Dear colleague,

The path integral of a radial oscillator with an inverse-square term can be done in closed form, because each integration over an intermediate radius reproduces the form of the integrand. The resulting kernel contains the levels, the eigenfunctions and the thermal averages of the oscillator.

## Premises and conventions

A particle of mass $m$ moves on the half-line $r>0$ with the time-independent Hamiltonian

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dr^2}+\frac{\hbar^2(\nu^2-\frac14)}{2mr^2}+\frac12 m\omega^2r^2, \tag{1}$$

where $\omega>0$ and $\nu\ge0$. Wave functions $u(r)$ are normalised with the measure $dr$. Near the origin the solutions of $Hu=Eu$ behave as $r^{1/2+\nu}$ or as $r^{1/2-\nu}$, the latter being replaced by $r^{1/2}\ln r$ when $\nu=0$. I admit the first behaviour and reject the second. For $\nu\ge1$ square integrability forces this choice. For $\nu<1$ it is an additional premise, which fixes $H$ as a self-adjoint operator.

You obtain (1) from a three-dimensional particle in the potential $\frac12m\omega^2r^2+g/r^2$ by writing $\psi=u(r)Y_{lm_l}/r$. The centrifugal energy $\hbar^2l(l+1)/2mr^2$ adds to $g/r^2$, and since $l(l+1)=(l+\frac12)^2-\frac14$,

$$\nu^2=\left(l+\tfrac12\right)^2+\frac{2mg}{\hbar^2}. \tag{2}$$

The index is real for every $l$ if $g\ge-\hbar^2/8m$.

The object I want is the propagator $K(r,r';t)=\langle r|e^{-iHt/\hbar}|r'\rangle$. I first work at imaginary time, $t=-i\tau$ with $\tau>0$, where the integrals converge absolutely. With the scaled variables

$$b=\sqrt{\frac{\hbar}{m\omega}},\qquad x=\frac rb,\qquad s=\omega\tau,$$

the Hamiltonian becomes

$$h=\frac{H}{\hbar\omega}=h_0+\frac{x^2}{2},\qquad h_0=-\frac12\frac{d^2}{dx^2}+\frac{\nu^2-\frac14}{2x^2}.$$

I write $G(x,x';s)=\langle x|e^{-sh}|x'\rangle$ for the kernel with respect to $dx$. The kernel with respect to $dr$ is then $G/b$.

## Step 1: the inverse-square term alone

By Bessel's equation, $\sqrt{kx}\,J_\nu(kx)$ is an eigenfunction of $h_0$ with eigenvalue $k^2/2$, and it has the admitted behaviour $x^{1/2+\nu}$ at the origin. By Hankel's inversion theorem these functions, with $k>0$, are complete and normalised to $\delta(k-k')$. Hence, for $\epsilon>0$,

$$\langle x|e^{-\epsilon h_0}|x'\rangle=\sqrt{xx'}\int_0^\infty k\,e^{-\epsilon k^2/2}J_\nu(kx)J_\nu(kx')\,dk .$$

Weber's second exponential integral, valid for positive $p$, $a$, $c$ and for $\nu>-1$, reads

$$\int_0^\infty y\,e^{-py^2}J_\nu(ay)J_\nu(cy)\,dy=\frac1{2p}\,e^{-(a^2+c^2)/4p}\,I_\nu\!\left(\frac{ac}{2p}\right),$$

where $I_\nu$ is the modified Bessel function. Setting $p=\epsilon/2$, $a=x$ and $c=x'$ gives

$$\langle x|e^{-\epsilon h_0}|x'\rangle=\frac{\sqrt{xx'}}{\epsilon}\,e^{-(x^2+x'^2)/2\epsilon}\,I_\nu\!\left(\frac{xx'}{\epsilon}\right). \tag{3}$$

Both sides of Weber's formula, divided by $(ac)^\nu$, are entire functions of $a$ and $c$. I may therefore replace $a$ by $ia$ and $c$ by $ic$. A common factor $e^{i\pi\nu}$ cancels and leaves

$$\int_0^\infty y\,e^{-py^2}I_\nu(ay)I_\nu(cy)\,dy=\frac1{2p}\,e^{(a^2+c^2)/4p}\,I_\nu\!\left(\frac{ac}{2p}\right). \tag{4}$$

## Step 2: the sliced path integral

The operators $h_0$ and $x^2/2$ are self-adjoint and non-negative, and their quadratic forms share a dense domain. The Trotter–Kato product formula therefore applies:

$$e^{-sh}=\lim_{N\to\infty}\left(e^{-\epsilon x^2/4}\,e^{-\epsilon h_0}\,e^{-\epsilon x^2/4}\right)^N,\qquad \epsilon=\frac sN .$$

By (3), one factor of this product has the kernel

$$G_\epsilon(x,x')=\frac{\sqrt{xx'}}{\epsilon}\exp\!\left[-\frac{1+\epsilon^2/2}{2\epsilon}\,(x^2+x'^2)\right]I_\nu\!\left(\frac{xx'}{\epsilon}\right). \tag{5}$$

Inserting a complete set of positions between neighbouring factors, with $x_0=x'$ and $x_N=x$, gives the path integral

$$G(x,x';s)=\lim_{N\to\infty}\int_0^\infty dx_1\cdots\int_0^\infty dx_{N-1}\prod_{j=1}^{N}G_\epsilon(x_j,x_{j-1}). \tag{6}$$

You can recover the classical action in (5) from the expansion for large $z$,

$$I_\nu(z)=\frac{e^z}{\sqrt{2\pi z}}\left[1-\frac{\nu^2-\frac14}{2z}+O(z^{-2})\right].$$

For $xx'\gg\epsilon$, moving the first correction into the exponent turns (5) into

$$G_\epsilon\simeq\frac{1}{\sqrt{2\pi\epsilon}}\exp\!\left\{-\epsilon\left[\frac{(x-x')^2}{2\epsilon^2}+\frac{\nu^2-\frac14}{2xx'}+\frac{x^2+x'^2}{4}\right]\right\}.$$

The square bracket is the discretised sum of kinetic and potential energy, which is the imaginary-time Lagrangian. The integrals in (6) reach down to the origin, where $xx'\gg\epsilon$ does not hold, so I keep the full Bessel function in every slice.

## Step 3: a composition law

For positive $\lambda$ and $\theta$, define

$$F_{\lambda,\theta}(x,x')=\frac{\lambda\sqrt{xx'}}{\sinh\theta}\exp\!\left[-\frac\lambda2(x^2+x'^2)\coth\theta\right]I_\nu\!\left(\frac{\lambda xx'}{\sinh\theta}\right). \tag{7}$$

I claim that at fixed $\lambda$ the parameters $\theta$ add:

$$\int_0^\infty F_{\lambda,\theta_1}(x,y)\,F_{\lambda,\theta_2}(y,x')\,dy=F_{\lambda,\theta_1+\theta_2}(x,x'). \tag{8}$$

To prove it, write $S_1$, $S_2$, $S$ for the hyperbolic sines of $\theta_1$, $\theta_2$, $\theta_1+\theta_2$, and $C_1$, $C_2$, $C$ for the hyperbolic cosines. The two square roots supply one factor $y$, so the integral has the form (4) with

$$p=\frac\lambda2\left(\frac{C_1}{S_1}+\frac{C_2}{S_2}\right)=\frac{\lambda S}{2S_1S_2},\qquad a=\frac{\lambda x}{S_1},\qquad c=\frac{\lambda x'}{S_2}.$$

The prefactor and the argument of the Bessel function become

$$\frac{\lambda^2\sqrt{xx'}}{S_1S_2}\,\frac1{2p}=\frac{\lambda\sqrt{xx'}}{S},\qquad \frac{ac}{2p}=\frac{\lambda xx'}{S}.$$

The coefficient of $x^2$ in the exponent is

$$-\frac{\lambda C_1}{2S_1}+\frac{\lambda^2}{4pS_1^2}=-\frac\lambda2\,\frac{C_1S-S_2}{S_1S}=-\frac\lambda2\,\frac CS,$$

where the last equality uses the subtraction formula $S_2=SC_1-CS_1$. Exchanging the labels 1 and 2 gives the same coefficient for $x'^2$. These are the prefactor, argument and exponent of $F_{\lambda,\theta_1+\theta_2}$, which proves (8).

## Step 4: the continuum limit

The slice (5) belongs to the family (7) if $\lambda/\sinh\theta=1/\epsilon$ and $\lambda\coth\theta=(1+\epsilon^2/2)/\epsilon$. Dividing the second condition by the first gives $\cosh\theta=1+\epsilon^2/2$, and so

$$\theta=2\operatorname{arsinh}\frac\epsilon2,\qquad \lambda=\frac{\sinh\theta}{\epsilon}=\sqrt{1+\frac{\epsilon^2}{4}} .$$

Applying (8) once for each of the $N-1$ integrals in (6) yields $F_{\lambda,N\theta}(x,x')$. As $N\to\infty$ at fixed $s$,

$$\lambda\to1,\qquad N\theta=2N\operatorname{arsinh}\frac{s}{2N}\to s .$$

The convergence of the kernel is uniform on compact sets of positive $x$ and $x'$, so its limit is the kernel of $e^{-sh}$:

$$G(x,x';s)=\frac{\sqrt{xx'}}{\sinh s}\exp\!\left[-\frac{x^2+x'^2}{2}\coth s\right]I_\nu\!\left(\frac{xx'}{\sinh s}\right). \tag{9}$$

## Step 5: levels and eigenfunctions

For $0<q<1$, positive $X$ and $Y$, and $\nu>-1$, the Hille–Hardy formula for the Laguerre polynomials $L_n^\nu$ states

$$\sum_{n=0}^\infty\frac{n!\,q^n\,L_n^\nu(X)L_n^\nu(Y)}{\Gamma(n+\nu+1)}=\frac{(XYq)^{-\nu/2}}{1-q}\,e^{-q(X+Y)/(1-q)}\,I_\nu\!\left(\frac{2\sqrt{XYq}}{1-q}\right).$$

Choose $q=e^{-2s}$, $X=x^2$ and $Y=x'^2$. Then

$$\frac1{\sinh s}=\frac{2\sqrt q}{1-q},\qquad \coth s=1+\frac{2q}{1-q}.$$

The Bessel function in (9) is now the one in the Hille–Hardy formula, and $G$ equals the Laguerre sum multiplied by $2q^{(\nu+1)/2}(xx')^{\nu+1/2}e^{-(x^2+x'^2)/2}$. Sharing this factor between the two arguments gives

$$G(x,x';s)=\sum_{n=0}^\infty e^{-(2n+\nu+1)s}\,\phi_n(x)\,\phi_n(x'),$$

$$\phi_n(x)=\sqrt{\frac{2\,n!}{\Gamma(n+\nu+1)}}\;x^{\nu+1/2}\,e^{-x^2/2}\,L_n^\nu(x^2). \tag{10}$$

The $\phi_n$ are orthonormal, as you see by substituting $X=x^2$ in the Laguerre relation

$$\int_0^\infty X^\nu e^{-X}L_n^\nu(X)L_{n'}^\nu(X)\,dX=\frac{\Gamma(n+\nu+1)}{n!}\,\delta_{nn'} .$$

They are also complete: a function orthogonal to all of them would be annihilated by $e^{-sh}$, and the exponential of a self-adjoint operator annihilates no nonzero function. The sum is therefore the spectral decomposition, and

$$E_n=\hbar\omega\,(2n+\nu+1),\qquad u_n(r)=b^{-1/2}\phi_n(r/b),\qquad n=0,1,2,\dots \tag{11}$$

The inverse-square term thus shifts the whole ladder through $\nu$ and leaves its spacing at $2\hbar\omega$.

## Step 6: real time

The operator $e^{-sh}$ is analytic for $\operatorname{Re}s>0$ and strongly continuous up to the imaginary axis. Expression (9) continues analytically through the same half-plane, because $\sinh s$ has no zero there. I may therefore let $s\to i\omega t$, so that $\sinh s\to i\sin\omega t$ and $\coth s\to-i\cot\omega t$. Restoring the units gives the Peak–Inomata kernel,

$$\boxed{K(r,r';t)=\frac{m\omega\sqrt{rr'}}{i\hbar\sin\omega t}\exp\!\left[\frac{im\omega}{2\hbar}(r^2+r'^2)\cot\omega t\right]I_\nu\!\left(\frac{m\omega rr'}{i\hbar\sin\omega t}\right)} \tag{12}$$

For $0<\omega t<\pi$ the continuation gives the argument of $I_\nu$ the phase $-\pi/2$. The principal branch then applies, with $I_\nu(-iz)=e^{-i\pi\nu/2}J_\nu(z)$ for $z>0$.

The spectrum fixes the branch at later times. By (11), every eigenstate acquires the same phase $e^{-i\pi(\nu+1)}$ during a time $\pi/\omega$. For $\omega t=j\pi+\varphi$, with integer $j$ and $0<\varphi<\pi$, it follows that

$$K=e^{-i\pi(\nu+1)(j+1/2)}\,\frac{m\omega\sqrt{rr'}}{\hbar\sin\varphi}\exp\!\left[\frac{im\omega}{2\hbar}(r^2+r'^2)\cot\varphi\right]J_\nu\!\left(\frac{m\omega rr'}{\hbar\sin\varphi}\right).$$

At the remaining times, $\omega t=j\pi$, completeness gives

$$K=e^{-i\pi j(\nu+1)}\,\delta(r-r'). \tag{13}$$

These formulas hold under the premises used: the Hamiltonian (1), constant $\omega>0$ and $\nu\ge0$, and the behaviour $r^{1/2+\nu}$ at the origin.

## Step 7: thermal averages

For a canonical ensemble at temperature $T$, put $s=\hbar\omega/k_BT$. Then (9) is the unnormalised density matrix. Its trace follows from the substitution $y=x^2/\sinh s$ and the Laplace transform of $I_\nu$:

$$Z_\nu=\int_0^\infty G(x,x;s)\,dx=\frac12\int_0^\infty e^{-y\cosh s}I_\nu(y)\,dy=\frac{e^{-\nu s}}{2\sinh s}.$$

This equals the geometric sum of $e^{-E_n/k_BT}$ over the levels (11). Differentiating the integral with respect to $\cosh s$ brings down a factor $-y$, and $x^2=y\sinh s$, so

$$\langle r^2\rangle_\nu=-b^2\,\frac{d\ln Z_\nu}{ds}=b^2\,(\nu+\coth s). \tag{14}$$

Now take three dimensions with $g=0$. By (2), $\nu=l+\frac12$, and each $l$ occurs $2l+1$ times. With $w=e^{-s}$ we have $Z_{l+1/2}=w^{l+3/2}/(1-w^2)$. The sum $\sum_l(2l+1)w^l=(1+w)/(1-w)^2$ then gives

$$Z=\sum_{l=0}^\infty(2l+1)Z_{l+1/2}=\frac{w^{3/2}}{(1-w)^3}=\frac{1}{[2\sinh(s/2)]^3},$$

which is the partition function of three independent Cartesian oscillators. The probability of angular momentum $l$ is

$$P_l=\frac{(2l+1)Z_{l+1/2}}{Z}=(2l+1)\,w^l\,\frac{(1-w)^2}{1+w}. \tag{15}$$

Averaging (14) with these weights gives

$$\langle r^2\rangle=-b^2\,\frac{d\ln Z}{ds}=\frac32\,b^2\coth\frac s2. \tag{16}$$

## Illustration: hydrogen at an octahedral site of palladium

I model the site as a static, isotropic harmonic well with $g=0$ and an assumed quantum $\hbar\omega$ = 69 meV, so the numbers below are the model's. The inverse-square term is then the centrifugal barrier. The hydrogen atom has mass 1.008 amu, and the temperature is 300 K.

These inputs give an oscillator length $b$ = 0.245 Å and $s$ = 2.67. Equations (11), (15) and (14) supply the lowest level, the probability and the thermal root-mean-square radius for each angular momentum:

| $l$ | $\nu$ | Lowest level (meV) | $P_l$ (%) | $\sqrt{\langle r^2\rangle_\nu}$ (Å) |
|---|---|---|---|---|
| 0 | 1/2 | 103.5 | 81.0 | 0.301 |
| 1 | 3/2 | 172.5 | 16.8 | 0.388 |
| 2 | 5/2 | 241.5 | 1.95 | 0.459 |

All higher angular momenta together carry 0.21 %. Within each $l$ the levels are spaced by 138 meV, and the radius grows with $l$ as the barrier pushes the atom outward. By (16), the root-mean-square displacement of the whole ensemble is 0.322 Å, compared with $\sqrt{3/2}\,b$ = 0.300 Å at zero temperature.

Step 7 gives the weights (15) at every temperature, and I plot them for fixed $\hbar\omega$ = 69 meV, with a vertical line at the 300 K of the table. You see that the cold atom is almost entirely in $l=0$, and that heating transfers weight to the higher angular momenta, whose radii are larger. Because of its threefold degeneracy, $l=1$ overtakes $l=0$ when $3w=1$, which in this model happens at 729 K.

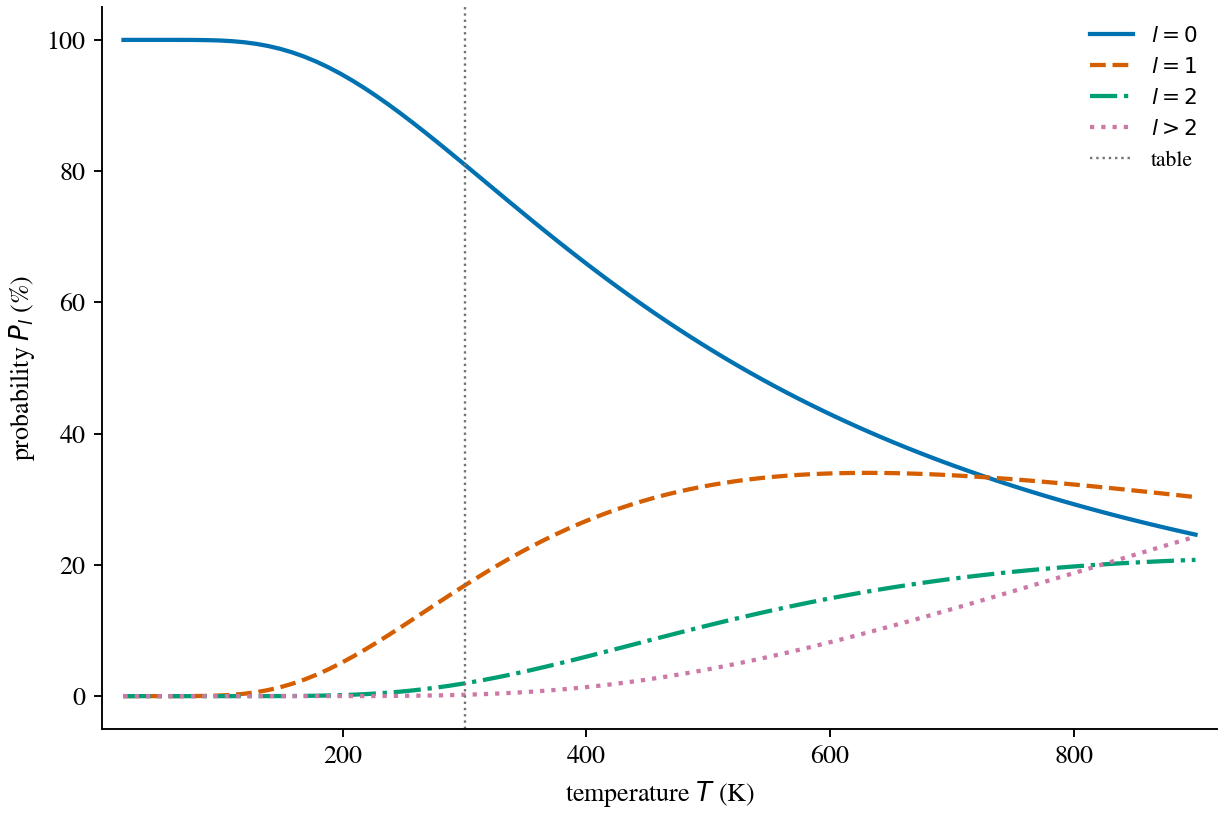

In real time, (13) with $j=1$ multiplies each partial wave by $e^{-i\pi(l+3/2)}=i(-1)^l$. Since $(-1)^l$ is the parity of $Y_{lm_l}$, any wave packet $\psi(\mathbf r)$ that you prepare in this well becomes $i\psi(-\mathbf r)$, its image through the centre of the site, after $\pi/\omega$ = 30.0 fs.